# Segregation of an ionized acceptor at a heterojunction

Layers $j=1,2$ are in equilibrium at temperature $T$. Each holds a dilute, fully ionized, singly charged acceptor of concentration $C_j$, no other charged defect, and carriers obeying Boltzmann statistics, $n_jp_j=n_{ij}^2$. Concentrations refer to the neutral interiors, outside the space charge. The segregation coefficient is $m=C_1/C_2$, with low-doping limit $m_i$.

## The equilibrium condition

**Predict:** which combination of concentrations is independent of the junction potential?

Acceptor and hole carry opposite charges, so the potential cancels from the sum of their electrochemical potentials,

$$\mu=G_j+kT\ln\frac{C_jp_j}{N_jN_{vj}}.$$

Here $G_j$ is the pair's standard free energy, $N_j$ the site density and $N_{vj}$ the valence-band effective density of states. Since $\mu$ is uniform, $C_1p_1/(C_2p_2)$ is independent of doping. At low doping $p_j\to n_{ij}$, which fixes it:

$$\frac{C_1p_1}{C_2p_2}=m_ir,\qquad r=\frac{n_{i1}}{n_{i2}}.$$

When both layers are extrinsic, $p_j\to C_j$, so $m\to m_e=\sqrt{m_ir}$.

## Dimensional analysis

**Predict:** how many dimensionless groups control $m/m_i$?

The densities $C_1,C_2,n_{i1},n_{i2}$ give three ratios: $m$, $r$ and $c=C_2/n_{i2}$. Thus $m$ depends on $c$, $r$ and $m_i$.

Neutrality, $p_j-n_{ij}^2/p_j=C_j$, gives $p_j^2=n_{ij}^2+C_jp_j$. With $u=C_2p_2/n_{i2}^2$ and $s=m_i/r$,

$$p_2=n_{i2}\sqrt{1+u},\qquad p_1=n_{i1}\sqrt{1+su}.$$

Therefore

$$\frac{m}{m_i}=\sqrt{\frac{1+u}{1+su}},\qquad u=\frac{c^2}{2}+c\sqrt{1+\frac{c^2}{4}}.$$

Two groups suffice: $c$ and $s$.

## Limits and crossovers

**Predict:** does doping raise or lower $m$?

The derivative of $(m/m_i)^2$ with respect to $u$ is $(1-s)/(1+su)^2$, and $u$ increases with $c$. Doping lowers $m$ for $s>1$, raises it for $s<1$ and leaves it unchanged for $s=1$.

Expand each square root about its larger term, using $u\approx c$ for small $c$ and $u\approx c^2$ for large $c$:

| Extrinsic layers | Conditions | $m$ with leading correction |
|---|---|---|
| Neither | $u\ll1$, $su\ll1$ | $m_i[1+(1-s)c/2]$ |
| Layer 1 | $1/s\ll u\ll1$ | $m_eu^{-1/2}[1+u/2-1/(2su)]$ |
| Layer 2 | $1\ll u\ll1/s$ | $m_iu^{1/2}[1+1/(2u)-su/2]$ |
| Both | $u\gg1$, $su\gg1$ | $m_e[1+(1-1/s)/(2c^2)]$ |

Large $s$ opens a window with $m\propto C_2^{-1/2}$; small $s$ opens one with $m\propto C_2$.

**Predict:** where does each layer turn extrinsic?

Define the crossovers by $su=1$ for layer 1 and $u=1$ for layer 2. Since $c=u/\sqrt{1+u}$, they lie at

$$c_1^*=\frac{1}{\sqrt{s(1+s)}},\qquad c_2^*=\frac{1}{\sqrt2}.$$

The two crossovers bound the window in which only one layer is extrinsic, as the plot of the full $m/m_i$ against $c$ shows for five values of $s$. For large $s$, layer 1 turns extrinsic first and $m$ falls as $c^{-1/2}$ to the left of the marked $c_2^*$; for small $s$, layer 2 turns first and $m$ rises as $c$ to the right of it. Once both layers are extrinsic, each curve levels off at $m_e/m_i=s^{-1/2}$.

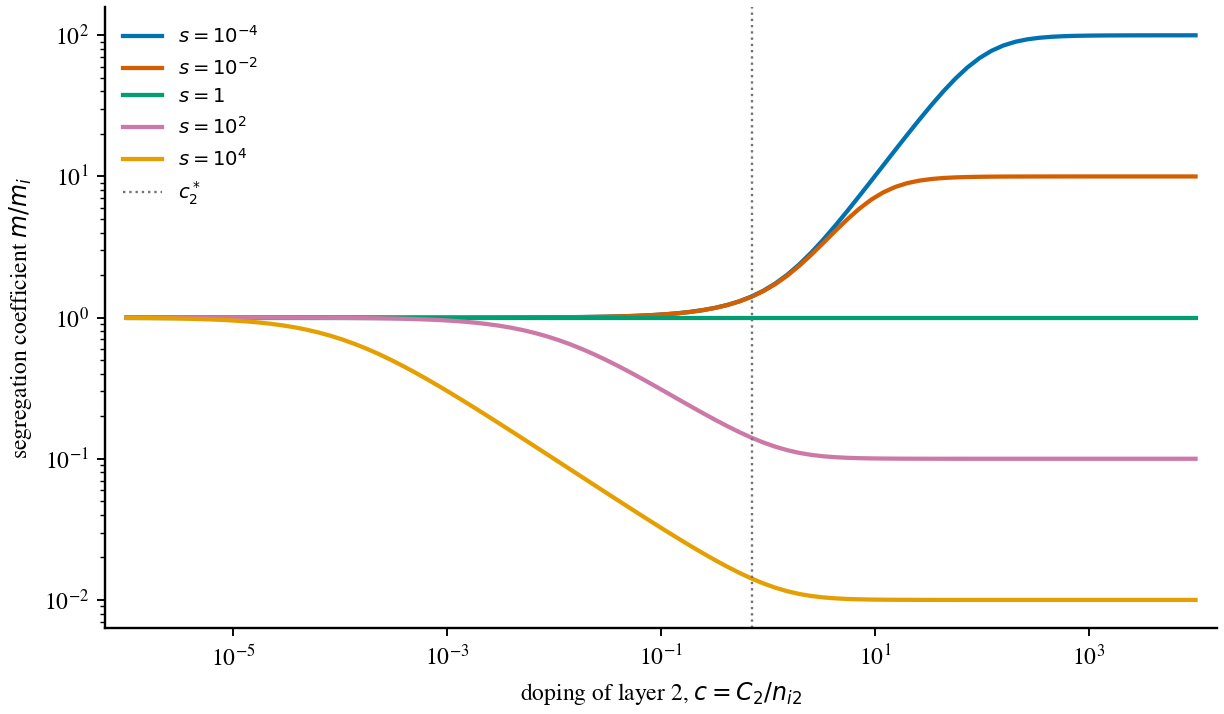

## Boron between SiGe and Si

Model layer 1 as Si$_{1-x}$Ge$_x$ with $x$ = 0.1 and layer 2 as Si, at 1000 °C. Assume equal site densities and effective densities of states, a gap smaller in layer 1 by $\Delta$ = 0.08 eV, $g=G_2-G_1$ = 0.1 eV, and $n_{i2}$ = 10¹⁹ cm$^{-3}$. The resulting numbers are the model's.

Since $n_i\propto e^{-E_g/2kT}$ for a gap $E_g$, we have $r=e^{\Delta/2kT}$, while $m_ir=e^{g/kT}$. Hence

$$m_i=e^{(g-\Delta/2)/kT},\qquad m_e=e^{g/2kT},\qquad s=e^{(g-\Delta)/kT}.$$

For $kT\gg|g-\Delta|$, $s\approx1+(g-\Delta)/kT$ and the crossovers merge; for $kT\ll|g-\Delta|$ they separate.

Here $r$ = 1.44, $s$ = 1.20, $m_i$ = 1.73 and $m_e$ = 1.58. Layers 1 and 2 cross over at $C_2$ = 6.15 × 10¹⁸ and 7.07 × 10¹⁸ cm$^{-3}$, respectively.

**Predict:** which regime holds at $C_2$ = 10¹⁷ cm$^{-3}$?

With $c$ = 0.010, both layers are intrinsic. The leading correction lowers $m$ below $m_i$ by 0.10%, and the full formula gives $m$ = 1.726. The model's SiGe layer holds $C_1$ = 1.73 × 10¹⁷ cm$^{-3}$ of boron.